## Roughness spectrum of Gaussian-blurred shot noise

An edge printed by extreme-ultraviolet (EUV) interference inherits the randomness of photon absorption. This appendix derives the variance, autocorrelation and power spectrum of that edge when the absorption events are smoothed by a Gaussian blur.

### Premises and conventions

1. The film lies in the $xy$ plane, and absorption events are projected onto it. Their positions $\mathbf u=(u_x,u_y)$ form a Poisson process. Two-beam interference with fringes parallel to $y$ gives the mean areal density
$$
\nu(\mathbf u)=n\,[1+V\sin(q u_x)],\qquad q=\frac{2\pi}{p},
$$
where $p$ is the pitch, $0<V\le 1$ is the visibility, and $n$ is the density averaged over a period.

2. Every event contributes the same normalised blur
$$
G(\mathbf r)=\frac{1}{2\pi s^2}\exp\!\left(-\frac{|\mathbf r|^2}{2s^2}\right),
$$
so $s$ is the standard deviation along each Cartesian axis. The resist signal is $D(\mathbf r)=\sum_i G(\mathbf r-\mathbf u_i)$.

3. The resist is retained where $D>n$ and removed where $D<n$. The edge is the contour $D=n$ near $x=0$, written $x=\xi(y)$. No other source of roughness is included.

4. The edge displacement is calculated to first order in the fluctuation of $D$. The condition for this is derived below.

Angle brackets denote averages over the Poisson process. The spectrum is two-sided, and $f$ is measured in cycles per unit length:
$$
C(\Delta)=\langle \xi(y)\,\xi(y+\Delta)\rangle,\qquad
S(f)=\int_{-\infty}^{\infty}C(\Delta)\,e^{-2\pi i f\Delta}\,d\Delta .
$$
The inverse transform at $\Delta=0$ then gives $\sigma^2\equiv C(0)=\int_{-\infty}^{\infty} S(f)\,df$.

### A Gaussian integral

Two steps need $J(k)=\int_{-\infty}^{\infty}e^{-at^2}\cos(kt)\,dt$ with $a>0$. Differentiation with respect to $k$, followed by integration by parts, gives
$$
J'(k)=-\int_{-\infty}^{\infty}t\,e^{-at^2}\sin(kt)\,dt=-\frac{k}{2a}J(k).
$$
Since $J(0)=\sqrt{\pi/a}$, the solution is
$$
J(k)=\sqrt{\frac{\pi}{a}}\;e^{-k^2/(4a)} .
$$

### Mean signal and image log-slope

The mean signal is the density convolved with the blur. The $y$ integral of $G$ leaves a one-dimensional normalised Gaussian. With $t=x-u_x$,
$$
\bar D(x)=n+nV\int_{-\infty}^{\infty}\sin[q(x-t)]\,\frac{e^{-t^2/(2s^2)}}{\sqrt{2\pi}\,s}\,dt .
$$
Expand $\sin[q(x-t)]=\sin(qx)\cos(qt)-\cos(qx)\sin(qt)$. The second term is odd in $t$ and integrates to zero. The first follows from $J(q)$ with $a=1/(2s^2)$, so
$$
\bar D(x)=n\left[1+V e^{-q^2s^2/2}\sin(qx)\right].
$$
Hence $\bar D(0)=n$, and the unperturbed edge lies at $x=0$. The image log-slope, taken here for the blurred image, is
$$
\mathrm{ILS}=\frac{\bar D'(0)}{\bar D(0)}=Vq\,e^{-q^2s^2/2}.
$$

### Covariance of the blurred noise

Divide the plane into small cells of area $\delta A$ centred at $\mathbf u_j$. The counts $N_j$ are independent Poisson variables, each with mean and variance $\nu(\mathbf u_j)\,\delta A$. As $\delta A\to0$, the signal is $\sum_j N_jG(\mathbf r-\mathbf u_j)$. Independence removes all cross terms from its covariance. With $\delta D=D-\bar D$,
$$
\langle\delta D(\mathbf r)\,\delta D(\mathbf r')\rangle=\int \nu(\mathbf u)\,G(\mathbf r-\mathbf u)\,G(\mathbf r'-\mathbf u)\,d^2u .
$$

Take two points on the unperturbed edge, $\mathbf r=(0,y)$ and $\mathbf r'=(0,y+\Delta)$, and let $\mathbf m=(0,y+\Delta/2)$ be their midpoint. Completing the square gives
$$
|\mathbf r-\mathbf u|^2+|\mathbf r'-\mathbf u|^2=2|\mathbf u-\mathbf m|^2+\frac{\Delta^2}{2},
$$
and therefore
$$
G(\mathbf r-\mathbf u)\,G(\mathbf r'-\mathbf u)=\frac{1}{4\pi^2s^4}\,e^{-\Delta^2/(4s^2)}\,e^{-|\mathbf u-\mathbf m|^2/s^2}.
$$
This product is even in $u_x$, because $m_x=0$. The modulation $V\sin(qu_x)$ is odd and contributes nothing. The remaining integral is $\int e^{-|\mathbf u-\mathbf m|^2/s^2}d^2u=\pi s^2$, so
$$
\langle\delta D(0,y)\,\delta D(0,y+\Delta)\rangle=\frac{n}{4\pi s^2}\,e^{-\Delta^2/(4s^2)} .
$$
This is the covariance that white noise of uniform density $n$ would give. For an edge at the mean level of sinusoidal fringes, the equality requires no assumption that the density varies slowly across the blur.

### From signal noise to edge displacement

On the displaced edge, $\bar D(\xi)+\delta D(\xi,y)=n$. Expansion about $x=0$, with $\bar D(0)=n$ and $\bar D''(0)=0$, gives
$$
\bar D'(0)\,\xi+\delta D(0,y)+\xi\,\partial_x\delta D(0,y)+\dots=0 .
$$
To first order,
$$
\xi(y)=-\frac{\delta D(0,y)}{n\,\mathrm{ILS}} .
$$

The second-order term is small when the root-mean-square gradient of the noise is small compared with $\bar D'(0)$. Since $\partial_xG=-(x/s^2)G$, the same cell argument gives
$$
\langle(\partial_x\delta D)^2\rangle=\frac{n}{4\pi^2s^8}\int u_x^2\,e^{-|\mathbf u|^2/s^2}\,d^2u=\frac{n}{8\pi s^4},
$$
where the odd modulation again drops out and the integral equals $\pi s^4/2$. Division by $[n\,\mathrm{ILS}]^2$ and a square root give the ratio
$$
\varepsilon=\frac{1}{\sqrt{8\pi n}\,s^2\,\mathrm{ILS}}=\frac{\sigma}{\sqrt2\,s},
$$
in which $\sigma$ is the first-order result below. The linear treatment thus requires $\sigma\ll\sqrt2\,s$. The next term of the mean signal, $\bar D'''(0)\xi^3/6$, has magnitude $q^2\xi^2/6$ relative to the linear term, which requires $q\sigma\ll1$ as well.

### Variance, autocorrelation and spectrum

Inserting the covariance into the first-order displacement gives
$$
C(\Delta)=\sigma^2e^{-\Delta^2/(4s^2)},\qquad
\boxed{\sigma^2=\frac{1}{4\pi s^2\,n\,\mathrm{ILS}^2}} .
$$
The autocorrelation falls to $1/e$ at $\Delta=2s$.

For the spectrum, the imaginary part of the Fourier integral vanishes because $C$ is even. The real part is $\sigma^2J(2\pi f)$ with $a=1/(4s^2)$:
$$
\boxed{S(f)=2\sqrt{\pi}\,s\,\sigma^2e^{-(2\pi fs)^2}
=\frac{e^{-(2\pi fs)^2}}{2\sqrt{\pi}\,s\,n\,\mathrm{ILS}^2}} .
$$
With $t=2\pi fs$, the share of the variance at frequencies $|f|<F$ is
$$
\frac{1}{\sigma^2}\int_{-F}^{F}S(f)\,df=\frac{1}{\sqrt\pi}\int_{-2\pi Fs}^{2\pi Fs}e^{-t^2}dt=\operatorname{erf}(2\pi Fs),
$$
which tends to 1 as $F\to\infty$, as the normalisation demands.

### Dependence on blur

At fixed $n$ and fixed ILS, the variance scales as $1/s^2$ and $S(0)$ as $1/s$. For fringes of fixed pitch and visibility, the blur also lowers the ILS. Substitution of its expression gives
$$
\sigma^2=\frac{e^{q^2s^2}}{4\pi nV^2(qs)^2}.
$$
The logarithmic derivative with respect to $s$ is $2q^2s-2/s$. It is negative for $s<1/q$ and positive for $s>1/q$, so the variance has its minimum at
$$
s_{\min}=\frac1q=\frac{p}{2\pi},\qquad \sigma^2_{\min}=\frac{e}{4\pi nV^2}.
$$
Below this blur, averaging over more events outweighs the loss of slope. Above it, the loss of slope prevails.

### Illustration: hydrogen silsesquioxane under EUV interference

Consider a model hydrogen silsesquioxane film exposed at wavelength $\lambda=$ 13.5 nm with pitch $p=$ 40 nm. The incident energy per area, averaged over a period, is $E=$ 100 mJ/cm². The model has an assumed absorbed fraction $A=$ 0.1, an assumed visibility $V=$ 0.9 and an assumed blur $s=$ 4 nm. The results below belong to this model.

Each photon carries energy $hc/\lambda$, so the mean density of absorption events is
$$
n=\frac{AE\lambda}{hc},
$$
which equals 6.80 nm⁻². The blurred image has an ILS of 0.116 nm⁻¹. The derived formulas then give:

| Quantity | Value |
|---|---|
| Edge standard deviation $\sigma$ | 0.233 nm |
| Three standard deviations $3\sigma$ | 0.699 nm |
| Autocorrelation length $2s$ (fall to $1/e$) | 8 nm |
| Zero-frequency spectrum $S(0)$ | 0.771 nm³ |
| Frequency $1/(2\pi s)$, where $S=S(0)/e$ | 0.0398 nm⁻¹ |
| Share of variance at $\lvert f\rvert<1/(2\pi s)$ | 84.3 % |

The linearisation ratio is $\varepsilon=$ 0.0412, and the relative cubic term at $\xi=\sigma$ is $q^2\sigma^2/6=$ 2.23 × 10⁻⁴. Both are below $1/20$, so the conditions of the first-order treatment are met.

The blur of least variance at this pitch is $p/(2\pi)=$ 6.37 nm. The assumed blur is smaller, so a moderate increase towards that value would reduce $\sigma$, with a minimum of 0.198 nm at the same $n$ and $V$.

As the blur grows, $\sigma$ first falls, passes through a broad minimum at $s=p/(2\pi)$ and then rises, whereas it would keep falling as $1/s$ if the ILS stayed at its unblurred value $Vq$. Both curves show $\sigma$ against $s$ at fixed pitch $p=$ 40 nm, visibility $V=$ 0.9 and density $n=$ 6.80 nm⁻². The widening gap between them is the cost of the lost slope.

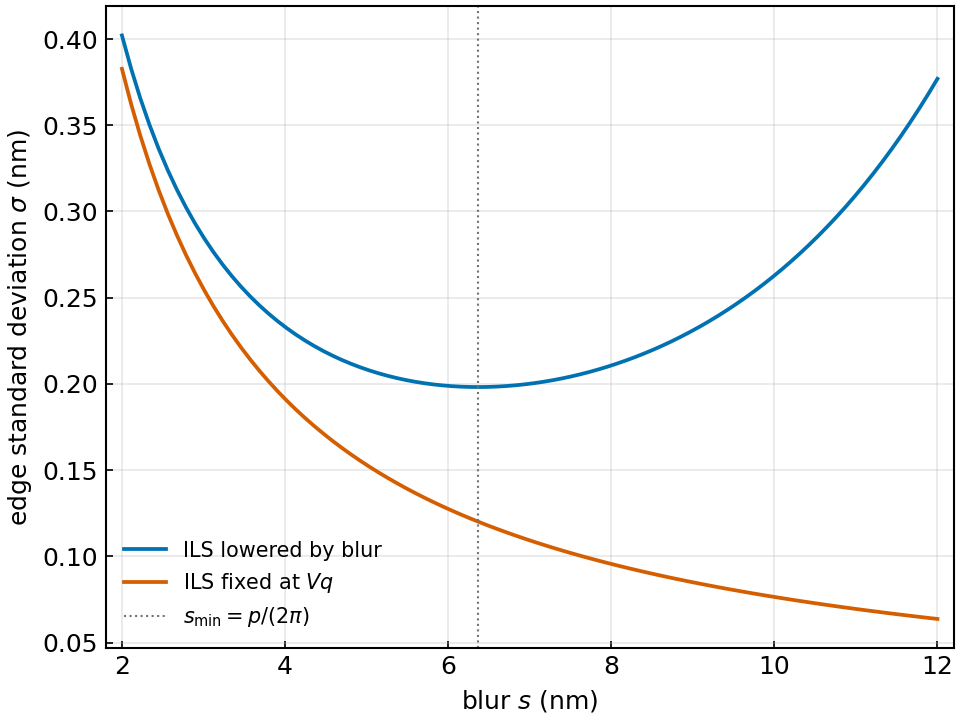

